QUESTION

How do the gradient and the Hessian pass between Cartesian and internal coordinates when a bond is under tension?

I have a model of a hydrogen atom on a silicon surface. The Si atom is held at the origin and the H atom sits at x = (x, y, z). The energy depends on the bond length r = |x| alone, through a Morse curve

W(r) = D [1 − exp(−a(r − rₑ))]²

with assumed parameters D = 3.5 eV, a = 1.5 Å⁻¹ and rₑ = 1.5 Å. I place the H atom at r = 2.0 Å along the direction n = (3/5, 0, 4/5). This is beyond the inflection point of the curve, which lies at 1.962 Å.

The Cartesian second derivative along z is ∂²V/∂z² = 0.208 eV/Å². A small step dz changes r by (4/5) dz, so I divided by (4/5)² and got a bond force constant of 0.325 eV/Å². But differentiating the Morse curve twice gives W″(r) = −0.411 eV/Å². Even the sign is different. What is the correct transformation, and can it be proved in two independent ways?

ANSWER

Your conversion leaves out a term proportional to the gradient. Here is the general rule, then two proofs, their assumptions, and your bond.

NOTATION AND RESULT

Let x_a (a = 1…n) be Cartesian coordinates and q_i(x) (i = 1…m) internal ones. The energy is V(x) = W(q(x)). Gradients are column vectors, and every derivative is taken at one reference geometry x₀, with q₀ = q(x₀), unless another point is named.

g_x has elements ∂V/∂x_a, and g_q has elements g_i = ∂W/∂q_i.
H_x has elements ∂²V/∂x_a∂x_b, and H_q has elements ∂²W/∂q_i∂q_j.
B is the m × n matrix B_ia = ∂q_i/∂x_a.
B′(i) is the n × n matrix with elements ∂²q_i/∂x_a∂x_b.

The claims are

(1) g_x = Bᵀ g_q
(2) H_x = Bᵀ H_q B + Σ_i g_i B′(i)
(3) H_q = Aᵀ [H_x − Σ_i g_i B′(i)] A, for any n × m matrix A with BA = 1.

Such an A exists exactly when B has full row rank m. If the rank is smaller, BA cannot have rank m and so cannot be the unit matrix. If the rank is m, take any symmetric positive definite M and set A = M Bᵀ (B M Bᵀ)⁻¹. The inverse exists because vᵀB M Bᵀv is positive unless Bᵀv = 0, which full row rank permits only for v = 0.

ROUTE 1: DIFFERENTIATE TWICE

The chain rule gives, at every x near x₀,

∂V/∂x_a = Σ_i g_i(q(x)) B_ia(x).

At x₀ this is (1). Both factors on the right depend on x, so a second differentiation needs the product rule:

∂²V/∂x_a∂x_b = Σ_i [∂g_i(q(x))/∂x_b] B_ia + Σ_i g_i ∂B_ia/∂x_b.

In the first sum, g_i depends on x through q, so

∂g_i(q(x))/∂x_b = Σ_j (H_q)_ij B_jb.

The first sum is therefore Σ_ij B_ia (H_q)_ij B_jb, which is the ab element of Bᵀ H_q B. In the second sum, ∂B_ia/∂x_b = ∂²q_i/∂x_a∂x_b is the ab element of B′(i). Together they give (2).

To invert, move the gradient term to the left and multiply by Aᵀ and A:

Aᵀ [H_x − Σ_i g_i B′(i)] A = (BA)ᵀ H_q (BA) = H_q.

This is (3). Nothing about A was used except BA = 1.

ROUTE 2: BALANCE THE FORCE FIRST

This route never differentiates a product. It adds a load that makes the reference geometry stationary, and then reads off Taylor coefficients.

Freeze the numbers g_i at their values at x₀ and define the loaded energy

L(x) = V(x) − Σ_i g_i [q_i(x) − q_i(x₀)].

Write Δq = q(x) − q₀. Seen as a function of q, the load cancels the linear term of W:

L = W(q₀) + ½ Δqᵀ H_q Δq + o(|Δq|²).

Now let x = x₀ + δ. Then Δq = Bδ + O(|δ|²). Because L has no term linear in Δq, the quadratic part of Δq enters L at third order or higher in δ. Hence

L = V(x₀) + ½ δᵀ Bᵀ H_q B δ + o(|δ|²).

Compare this with the Taylor expansion of L taken directly from its definition.

First order: the gradient of L at x₀ is g_x − Bᵀ g_q. The expansion has no linear term, so this vanishes, which is (1).

Second order: the Hessian of L at x₀ is H_x − Σ_i g_i B′(i). Its quadratic form equals that of Bᵀ H_q B for every δ. Both matrices are symmetric, so they are equal, which is (2).

For (3), choose the displacement δ = εAu, with u any vector of m components and ε a small number. Then Bδ = εu, and the two expressions for the ε² term give

uᵀ H_q u = uᵀ Aᵀ [H_x − Σ_i g_i B′(i)] A u.

This holds for every u and both matrices are symmetric, so (3) follows.

WHAT EACH ROUTE ASSUMES

Both routes assume that V depends on x through the chosen q alone, and that W and all q_i are twice continuously differentiable near the reference geometry. For a bond length this requires r > 0. Both need full row rank of B for (3), but not for (1) and (2). Neither needs m = n or a stationary geometry.

Route 1 uses the first-derivative formula in a neighbourhood of x₀, because it differentiates that formula again. It obtains each matrix element separately and does not need the symmetry of the Hessians.

Route 2 uses expansions about the single point x₀. It compares quadratic forms, which determine a matrix only up to an antisymmetric part, so it does need the symmetry. Continuity of the second derivatives supplies it.

WHEN THE EXTRA TERM DROPS OUT

By (2), the simple tensor rule H_x = Bᵀ H_q B holds if and only if Σ_i g_i B′(i) = 0. A vanishing g_q is sufficient. It is not necessary: if every q_i is a linear function of x, all B′(i) vanish and the tensor rule holds for any g_q.

YOUR BOND

There is one internal coordinate, q = r. Its first derivatives are B = nᵀ with n = x/r, and differentiating once more gives

B′ = (1 − n nᵀ)/r.

Equation (2) becomes

H_x = W″ n nᵀ + (W′/r)(1 − n nᵀ).

The derivatives of the Morse curve are

W′ = 2Da [exp(−a(r − rₑ)) − exp(−2a(r − rₑ))]
W″ = 2Da² [2 exp(−2a(r − rₑ)) − exp(−a(r − rₑ))].

At your geometry W′ = 2.62 eV/Å and W″ = −0.411 eV/Å².

Moving the H atom along z amounts to choosing A = (0, 0, 5/4)ᵀ. This is a legitimate choice, since BA = (4/5)(5/4) = 1. But AᵀA = 25/16, so

Aᵀ B′ A = (25/16 − 1)/r = 9/(16r),

and what you computed is

Aᵀ H_x A = W″ + 9W′/(16r).

The second term is 0.736 eV/Å². It outweighs the negative W″ and produces your 0.325 eV/Å². Subtracting it, as (3) prescribes, returns −0.411 eV/Å², the curvature of the Morse curve.

The force constant, both as you computed it from the z step and as the true W″, is plotted against the bond length r, with D = 3.5 eV, a = 1.5 Å⁻¹, rₑ = 1.5 Å and the direction n held fixed. The gap between the curves is the gradient term 9W′/(16r). Because of it, W″ changes sign at a shorter bond length than your value does, and your geometry at r = 2.0 Å lies between the two crossings.

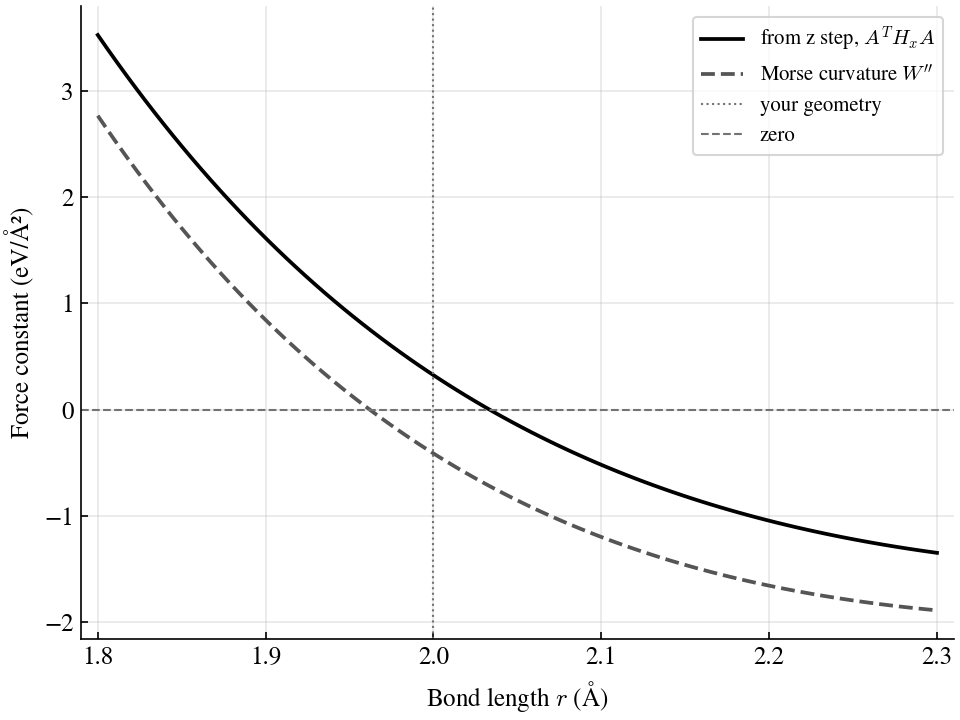

Geometrically, a straight step along z also turns the bond. The length r is then a curved function of z, and the tension W′ multiplies that curvature.

If you displace the H atom along the bond instead, A = n and nᵀB′n = 0. The correction vanishes for that choice although the gradient does not. For a general A = n + t, with t perpendicular to n, the correction to subtract is W′|t|²/r.

The inflection point shows the gradient term by itself. Setting W″ = 0 gives a(r − rₑ) = ln 2, where W′ = Da/2. There H_q = 0, so the tensor rule would give a zero Cartesian Hessian. Equation (2) gives

H_x = [Da/(2r)] (1 − n nᵀ),

which has zero curvature along the bond and a curvature of 1.34 eV/Å² in each of the two perpendicular directions.